Student: You claim that adding Te₂ to the vapour over CdTe can make more solid sublime. But adding a product should push the reaction back. Isn't the effect an artefact of the ideal-gas law?

Lecturer: Let us find where that law enters. Take CdTe(s) = Cd(g) + ½Te₂(g) at fixed temperature T and total pressure P. The solid is pure, stoichiometric and in excess, and no other reaction occurs. Gas i has amount nᵢ, mole fraction xᵢ = nᵢ/n and stoichiometric coefficient νᵢ, positive for products. The total amount n and the sum Δν = Σνᵢ = 3/2 count gases and exclude the solid. The chemical potentials and the reaction quotient are

μᵢ = μᵢ°(T) + RT ln(φᵢxᵢP/P°),
ln Q = Σνᵢ ln(φᵢxᵢP/P°),

with R the gas constant, P° the standard pressure and φᵢ the fugacity coefficient. The reaction Gibbs energy is RT ln(Q/K), where K is independent of composition. Starting from equilibrium, lowering Q therefore drives the reaction forward.

Student: And ideality means φᵢ = 1.

Lecturer: Yes, it enters there. Adding dnⱼ of gas j, before any reaction takes place, then gives

d ln Q = (νⱼ/xⱼ − Δν) dnⱼ/n.

The first term comes from the increase of nⱼ, the second from the dilution of every gas. For Δν > νⱼ > 0, dilution wins when xⱼ > νⱼ/Δν. Label Cd as 1 and Te₂ as 2, put x = x₂, and define the response S = n ∂ln Q/∂n₂. Its ideal value is

S₀ = (1 − 3x)/(2x),

which is negative for x > 1/3.

Student: But you have discarded the derivatives of the φᵢ. Near x = 1/3, where S₀ vanishes, they could decide the sign.

Lecturer: Then restore them. Take a binary gas whose volume obeys the virial equation truncated after the second coefficient,

V = nRT/P + nB,
B = x₁²B₁₁ + 2x₁x₂B₁₂ + x₂²B₂₂,

with coefficients that depend on T alone. Integrating V − nRT/P over pressure from zero adds nBP to the ideal Gibbs energy. With

ε = (2B₁₂ − B₁₁ − B₂₂)P/(RT),

this addition becomes

nBP/(RT) = (n₁B₁₁ + n₂B₂₂)P/(RT) + εn₁n₂/n.

Its derivatives with respect to n₁ and n₂ are

ln φ₁ = B₁₁P/(RT) + εx₂(1 − x₁),
ln φ₂ = B₂₂P/(RT) + εx₁(1 − x₂).

The first terms are independent of composition and drop out of S. So the result survives with nonideal pure gases, provided they mix ideally, ε = 0.

Student: And if they don't?

Lecturer: Use n ∂x₁/∂n₂ = −x₁ and n ∂x₂/∂n₂ = 1 − x₂ to differentiate ln φ₁ + ½ ln φ₂. You get

S = S₀ + ε[(1 − x₂)(1 − 2x₁) + x₁x₂].   (1)

For x₁ = 1 − x the bracket equals (1 − x)(3x − 1), so

S = S₀[1 − 2εx(1 − x)].   (2)

That is the first correction, linear in pressure.

Student: How large is it over CdTe?

Lecturer: Take a model vapour with assumed coefficients B₁₁ = −50 cm³/mol, B₂₂ = −300 cm³/mol and B₁₂ = −100 cm³/mol. Assume it is in equilibrium with the solid at T = 1300 K, P = 15 kPa and x = 0.5, which fixes the model's K. Then ε = 2.08 × 10⁻⁴ and S₀ = −0.500. The correction is S − S₀ = 5.20 × 10⁻⁵, which weakens the model's response by the fraction 1.04 × 10⁻⁴. Since x(1 − x) ≤ 1/4, the fractional change is at most |ε|/2 at any composition, and the sign is preserved for ε < 2.

Student: Your correction vanishes at x = 1/3, just where I needed it. Is that an accident of the truncation?

Lecturer: No. At fixed T and P, any binary gas obeys the Gibbs–Duhem relation (1 − x)dμ₁ + x dμ₂ = 0. Hence

RT d ln Q = dμ₁ + ½dμ₂ = (1 − 3x) dμ₂/[2(1 − x)].

If the gas is stable against demixing, meaning ∂μ₂/∂n₂ > 0, then S changes sign at 1/3 whatever the equation of state.

Student: Why should that composition be special?

Lecturer: It is the composition of the vapour that the solid releases, so sublimation pulls x toward 1/3. Above 1/3, sublimation therefore undoes the rise in x caused by added Te₂. To restore Q = K, an amount dξ must sublime that returns x to its initial value:

dn₂ + ½dξ = x(dn₂ + Δν dξ),
dξ = 2(1 − x) dn₂/(3x − 1).

In our model state that is 2 mol of CdTe per mole of Te₂ added. At a given x, this ratio is independent of ε.

Student: Your Gibbs–Duhem argument used two species. What if I add a carrier gas?

Lecturer: Then the threshold can move. Let an inert carrier have mole fraction y < 2/3, so that x₁ = 1 − x − y. Assume its cross coefficient with each vapour species is the arithmetic mean of the two pure-gas coefficients. Labelled 3 and counted in n, the carrier then adds a term n₃B₃₃ to nB and otherwise enters only through n, so equation (1) still holds. At x = 1/3 the bracket in (1) equals y, while dS₀/dx = −9/2. To first order in ε, S therefore vanishes at

x* = 1/3 + 2εy/9.

At the model's T, P and K, equilibrium requires x₁√x to keep its carrier-free value, to zeroth order in ε. Near x = 1/3 this takes y = 0.0543, for which the model's threshold rises by 2.51 × 10⁻⁶.

Student: So the ideal formula can give the wrong direction after all.

Lecturer: With the carrier present, yes. For an equilibrium mixture between 1/3 and x*, the model has S₀ < 0 but S > 0, and added Te₂ deposits solid. Above x*, S is negative and added Te₂ makes more CdTe sublime.

Compare the ideal response S₀ with the model's S from equation (1), plotted close to x = 1/3 at fixed T = 1300 K, P = 15 kPa and y = 0.0543. The nonideal term lifts the response by about εy = 1.13 × 10⁻⁵, which moves its zero from 1/3 to x*. The two lines disagree in sign only between these marks, in a window of width 2.51 × 10⁻⁶ in x.

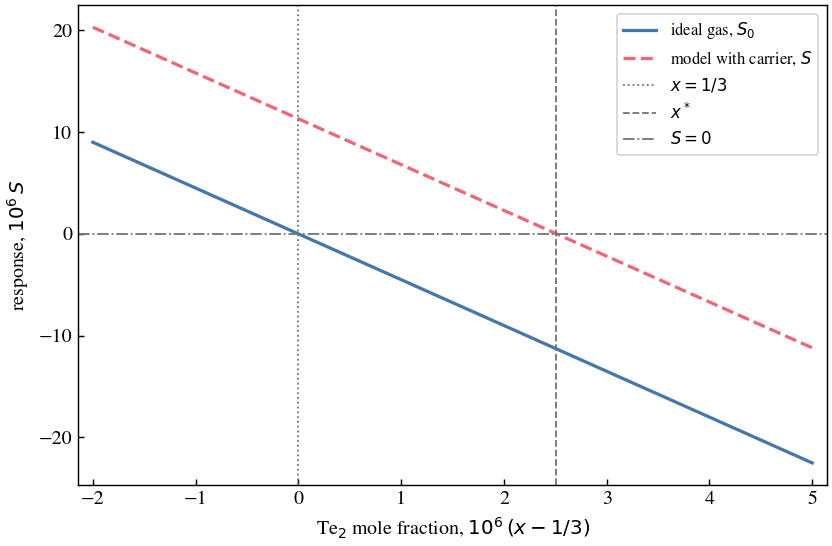

